WATER UPTAKE OF A 25 µm EPOXY FILM: KNEE AND SLOW TAIL

PROBLEM

A free-standing, initially dry film of a model epoxy underfill has thickness L = 25 µm. At time t = 0 both faces are exposed to air of constant temperature and humidity. The saturated film holds M∞ = 1.5 mg of water. Part of this water is mobile; the rest sits in traps and cannot move until it is released.

Assumed parameters of the model:
  diffusivity of mobile water, D = 10⁻¹² m²/s
  binding rate per mobile molecule, γ = 10⁻⁶ s⁻¹
  release rate per bound molecule, β = 2 × 10⁻⁶ s⁻¹

(a) Find the level at which uptake first flattens. Would two weighings, at 10 min and at twice that time, reveal that uptake continues, if the balance resolves 0.01 mg?
(b) Find the water mass after 24 h.
(c) Find the time at which M/M∞ = 0.95.
(d) Repeat (c) for a second model film with the same L and D, but with assumed rates γ = 1 s⁻¹ and β = 2 s⁻¹.

SOLUTION, AS A SHORT TEXT WITH MARGIN COMMENTS

The text:

In the film, water binds and is released while it diffuses, and the water mass M approaches M∞. Here the slowest diffusion rate is π²D/L². Uptake has two stages if binding and release are much slower than diffusion: M/M∞ first levels near β/(β + γ), and the missing part then decays as exp(−βt). This decay sets the time to saturation within a given margin. Exchange can also be fast compared with diffusion; for fast exchange it is Fickian uptake with a reduced diffusivity. All this is for a film with both faces exposed.

The comments:

[1] Beside "water binds and is released"

Let n(x,t) be the mobile and N(x,t) the bound water, both in mass per volume, with x running from 0 to L. The premises are one-dimensional transport, uniform constants D, γ and β, and traps far from full, so that binding is proportional to n alone. Then

  ∂n/∂t = D ∂²n/∂x² − γn + βN
  ∂N/∂t = γn − βN

The exchange terms cancel in the sum of the two lines: binding moves water between the populations and creates none. Water enters the film through the diffusion term alone.

The faces hold n at its saturation value n∞. They do not hold N, which must fill from n even at the surface.

[2] Beside "M∞"

At saturation ∂N/∂t = 0, so N∞ = (γ/β) n∞. The mobile share of the final water is therefore

  f = n∞/(n∞ + N∞) = β/(β + γ)

and the bound share is 1 − f = γ/(β + γ). M∞ counts both populations. For the first film, f = 0.667.

[3] Beside "the slowest diffusion rate is π²D/L²"

Work with what is still missing: u = n∞ − n and w = N∞ − N. These obey

  ∂u/∂t = D ∂²u/∂x² − γu + βw
  ∂w/∂t = γu − βw

with u = 0 at both faces. Multiply by sin(pπx/L) and integrate over the film. Two integrations by parts turn the diffusion term into −κₚ times the amplitude of u, where

  κₚ = p²π²D/L²

The boundary terms vanish because u and the sine are both zero at the faces. No boundary value of w is needed, since w is never differentiated in x.

The dry film starts with uniform u and w. A constant 1 has sine coefficients 4/(πp) for odd p and 0 for even p, and the thickness average of sin(pπx/L) for odd p is 2/(πp). Mode p thus carries the share

  aₚ = 8/(π²p²), p = 1, 3, 5, ...

of the missing water, and these shares add up to 1.

For the film of the problem,

  κ₁ = π² × (10⁻¹² m²/s) / (25 µm)² = 0.0158 s⁻¹

so 1/κ₁ = 63.3 s. By comparison, 1/β = 139 h.

[4] Beside "two stages"

Within one mode, write κ for κₚ and scale the missing water to start at 1, so that u(0) = f and w(0) = 1 − f. The pair of equations

  du/dt = −(κ + γ)u + βw
  dw/dt = γu − βw

has solutions proportional to exp(−rt), where

  r² − (κ + β + γ) r + κβ = 0

Call the roots r₊ > r₋. The sum S = u + w starts at S(0) = 1 with slope dS/dt = −κu(0) = −κf. These two conditions give

  S = A exp(−r₊t) + B exp(−r₋t)
  B = (r₊ − κf)/(r₊ − r₋), A = 1 − B

and the uptake is

  M/M∞ = 1 − Σ aₚ Sₚ(t), summed over odd p.

Each mode has two decay rates because there are two populations. Whether they appear as two separate stages depends on the rates.

[5] Beside "much slower than diffusion"

The roots can be bracketed without approximation. Insert r = β into the quadratic: its left side becomes −βγ, which is negative. Insert r = κ: it becomes −κγ, also negative. Both β and κ therefore lie between the roots, so r₋ is smaller than either.

The product of the roots is κβ and their sum is κ + β + γ, hence

  r₋ = κβ/(κ + β + γ − r₋)

Using 0 < r₋ < β in the denominator gives

  κβ/(κ + β + γ) < r₋ < κβ/(κ + γ)

If β and γ are both much smaller than κ, both ends approach β. The same bounds put r₊ between κ + γ and κ + β + γ, so r₊ approaches κ. Then B approaches 1 − f and A approaches f.

It is not enough that β is small. If γ is comparable with κ while β is much smaller, the bracket closes on κβ/(κ + γ), which is below β.

For the first film the relative difference between r₋ and β in the slowest mode is less than

  (β + γ)/(κ₁ + β + γ) = 1.9 × 10⁻⁴

Higher modes have larger κ and a smaller bound.

[6] Beside "levels near β/(β + γ)"

Put the limiting roots and weights into the sum. Since the shares aₚ add up to 1,

  M/M∞ = 1 − f Σ aₚ exp(−κₚt) − (1 − f) exp(−βt)

The first sum is the filling of the mobile population; the last term is the filling of the traps. When κ₁t is much larger than 1, the sum has died away and

  M/M∞ = 1 − [γ/(β + γ)] exp(−βt)

If βt is still much smaller than 1, the exponential is near 1 and M/M∞ is near β/(β + γ). This is the knee. It needs a time window between 1/κ₁ and 1/β, which slow exchange provides.

Answer (a), first part. The knee lies at

  M = f M∞ = 0.667 × 1.5 mg = 1 mg

[7] Beside "levels"

The curve does not become flat at the knee. Differentiating the tail gives

  dM/dt = M∞ [βγ/(β + γ)] exp(−βt)

Its value at the start of the tail is 0.00360 mg per hour.

Answer (a), second part. With the diffusion sum retained, the formula in [6] gives 1.0005 mg at 10 min and 1.0012 mg at twice that time. The rise is

  6.6 × 10⁻⁴ mg

This is below the balance resolution of 0.01 mg, so the two weighings do not reveal that uptake continues. Taking the first of them as saturation would miss 0.499 mg of water.

[8] Beside "exp(−βt)"

Why does the tail contain β and not β + γ? After the mobile population has filled, the outside air keeps n at n∞. The net loss of mobile water to the traps is replaced through the faces. The trap equation becomes

  dN/dt = γn∞ − βN

With N = 0 at the start, its solution is N = N∞ [1 − exp(−βt)]. Here the ratio γ/β sets how much water is finally bound, while β alone sets how quickly that amount is approached.

A sealed film behaves differently. There n + N = T is constant, so

  dN/dt = γ(T − N) − βN = γT − (β + γ)N

and the relaxation rate is β + γ, because binding now depletes the mobile population. The open faces make the difference.

Answer (b). At t = 24 h,

  βt = (2 × 10⁻⁶ s⁻¹)(86400 s) = 0.173

while κ₁t = 1360, so the diffusion sum is dropped. The water mass is

  M = 1.5 mg × [1 − 0.333 × exp(−0.173)] = 1.08 mg

[9] Beside "time to saturation"

Set M/M∞ = m in the tail formula and solve for t:

  t = (1/β) ln{ [γ/(β + γ)] / (1 − m) }

This applies when m lies above the knee, since otherwise the logarithm is negative or zero.

Answer (c). For m = 0.95,

  t = ln(6.67) / (2 × 10⁻⁶ s⁻¹) = 9.49 × 10⁵ s = 263 h

The thickness does not appear. Within the premises of slow exchange, a thinner film reaches its knee sooner but follows the same tail in M/M∞.

[10] Beside "for fast exchange it is Fickian"

Now let β + γ be much larger than κ. Use the other bound from [5], r₋ < κ, in the denominator of r₋:

  κβ/(κ + β + γ) < r₋ < κβ/(β + γ)

Both ends approach κβ/(β + γ). At the same time r₊ lies between β + γ and κ + β + γ, so B approaches 1 and A approaches 0. One exponential per mode remains, with rate

  κₚ β/(β + γ) = p²π² D_eff/L²
  D_eff = D β/(β + γ)

The physical content is a local balance N = (γ/β)n: a molecule diffuses during the fraction f of its time and rests during the remainder.

For a fixed ratio γ/β, a mode of high p needs faster exchange than the first mode to reach this limit. The sum still converges to the Fickian one. The bounds give r₋ < κf < r₊, so A and B are positive and each Sₚ stays between 0 and 1. The shares aₚ have a finite sum, so the limit may be taken term by term.

Answer (d). For the second film, κ₁/(κ₁ + β + γ) = 0.0052, which bounds the relative error of the first-mode rate. The effective diffusivity is

  D_eff = (10⁻¹² m²/s) × 0.667 = 6.67 × 10⁻¹³ m²/s

Keeping the first mode, 1 − m = (8/π²) exp(−π²D_eff t/L²), hence

  t = [L²/(π²D_eff)] ln{ 8/[π²(1 − m)] } = 265 s

At this time the p = 3 term is smaller than the first by the factor 2 × 10⁻¹¹, which justifies keeping one mode.

[11] Beside parts (c) and (d) of the problem

Both films have the same D, the same L and the same mobile share f. The first needs 263 h, the second 265 s. The ratio γ/β fixes the division of the water between the populations; the size of the rates relative to π²D/L² decides whether that division appears as a knee or as a reduced diffusivity.

The comparison of (c) with (d) is plotted as M/M∞ against time on a logarithmic axis, with L = 25 µm and D = 10⁻¹² m²/s for both films; the first (γ = 10⁻⁶ s⁻¹, β = 2 × 10⁻⁶ s⁻¹) follows the slow-exchange formula in [6], the second (γ = 1 s⁻¹, β = 2 s⁻¹) the two-rate sum in [4]. The first film levels at the mobile share f = 0.667 and reaches 0.95 only in its slow tail, while the second passes f without a knee.

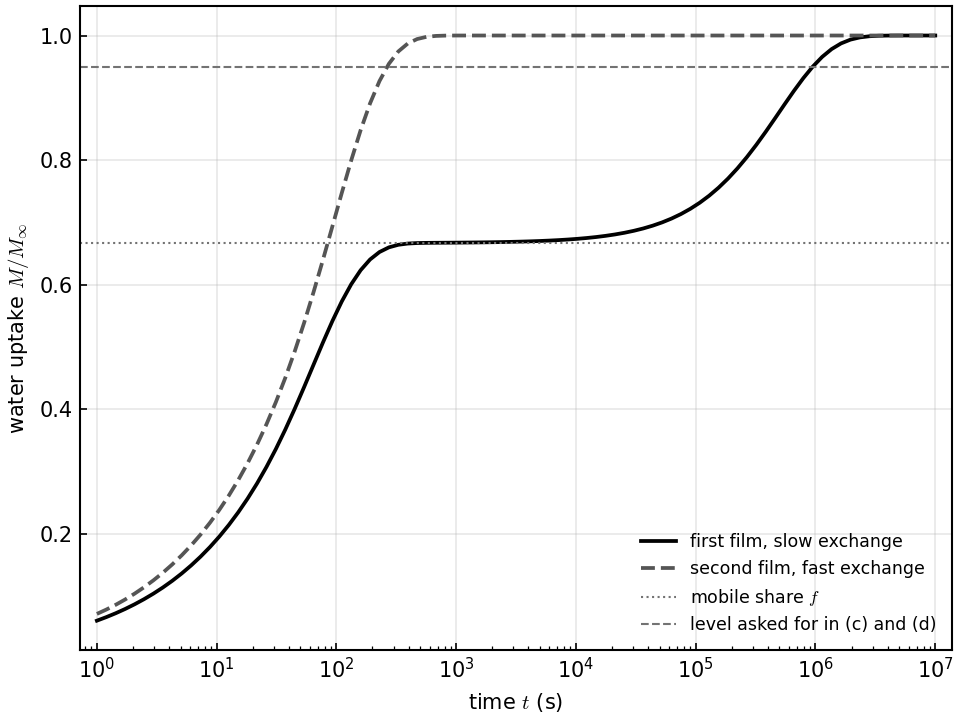

[12] Beside "both faces exposed"

If one face is bonded to an impermeable substrate, no water crosses it and the slope of n is zero there. Reflecting the film in that face gives a film of thickness 2L with both faces exposed. The slowest diffusion rate becomes π²D/(4L²), here 0.00395 s⁻¹. The knee level and the tail formula keep their form, with the slow-exchange condition now referred to this smaller rate.